Dear colleague,

Your 200 nm In₂O₃ gel, dried in one coat, cannot carry a steadily running channel crack if its thickness h is below

h_c = G_c(1 − ν)/[Z E(1 + ν)s²].

Here s > 0 is the free linear shrinkage after solidification, E is Young's modulus, ν is Poisson's ratio (0 ≤ ν ≤ 1/2), G_c is the fracture energy per unit crack area, and Z is a geometry factor defined below. The film is isotropic and linearly elastic, with small strains and constant properties, and is bonded to a rigid substrate. The crack cuts the whole film and is long compared with h. Interface and substrate stay intact.

DIMENSIONS

G_c/E is a length, while s and ν are pure numbers, so h_c = (G_c/E)F(s, ν). Linear elasticity makes the released energy proportional to s², hence F = f(ν)/s². The rigid substrate adds no modulus, so Z depends on ν alone.

ENERGY BALANCE

Blocking the shrinkage in plane gives the equal-biaxial tension σ = E s/(1 − ν). Far behind the crack tip, let the mean crack opening be 2Zσh(1 − ν²)/E, which defines Z. Removing the traction σ releases half of σ times this opening per unit crack area:

G = Zσ²h(1 − ν²)/E = Z E s²h(1 + ν)/(1 − ν).

Setting G = G_c gives h_c. For h < h_c the crack releases less energy than it needs.

REGIMES AND CROSSOVERS

• Thickness, modulus and fracture energy. G/G_c = h/h_c is proportional to h and E and to 1/G_c. These are pure powers, without corrections in this model. The crossover is at h = h_c.

• Shrinkage. At fixed h the crossover is at s_c = √{G_c(1 − ν)/[Z E(1 + ν)h]}, and G/G_c = (s/s_c)². Now let the film already carry an equal-biaxial tensile strain e at solidification. Strains add, so s² becomes (s + e)². With A = G_c(1 − ν)/[Z E(1 + ν)]:

s ≪ e: h_c ≈ (A/e²)(1 − 2s/e)
s ≫ e: h_c ≈ (A/s²)(1 − 2e/s)

The leading terms meet at s = e, where the full h_c is a quarter of either.

• Poisson's ratio. The product q = Z h_c E s²/G_c = (1 − ν)/(1 + ν), for e = 0, removes the ν-dependence of Z:

ν near 0: q ≈ 1 − 2ν
ν near 1/2: q ≈ 1/3 + (8/9)(1/2 − ν)

The two lines cross at ν = 1/5.

NUMBERS

I assume E = 20 GPa, ν = 0.25, G_c = 2 J/m², Z = 1.2 and s = 0.01. The results belong to this model film, not to measured In₂O₃.

With e = 0:
σ = 267 MPa
h_c = 500 nm
G at 200 nm = 0.800 J/m²
s_c at 200 nm = 0.0158

Your single coat therefore lies below the threshold. With the other inputs fixed, it would reach the threshold if E rose to 50 GPa, or if G_c fell to 0.800 J/m².

An assumed initial strain e = 0.002 lowers h_c to 347 nm and the permitted further shrinkage to 0.0138. The coat still stays below the threshold.

The threshold thickness h_c is plotted against the shrinkage s for e = 0.002, with E = 20 GPa, ν = 0.25, G_c = 2 J/m² and Z = 1.2 held fixed, together with the leading terms for s ≪ e and s ≫ e. The full curve bends from one to the other and lies a factor of 4 below their crossing at s = e. It falls to the thickness of your coat, 200 nm, at s = 0.0138.

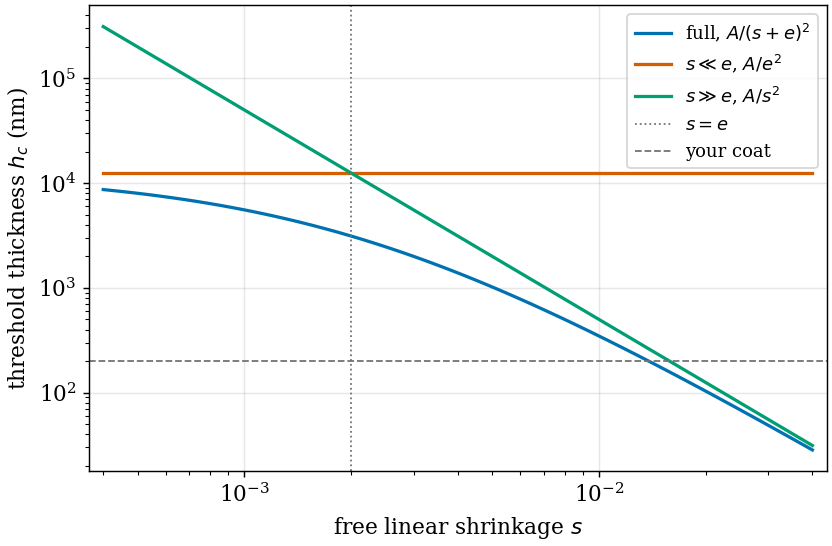

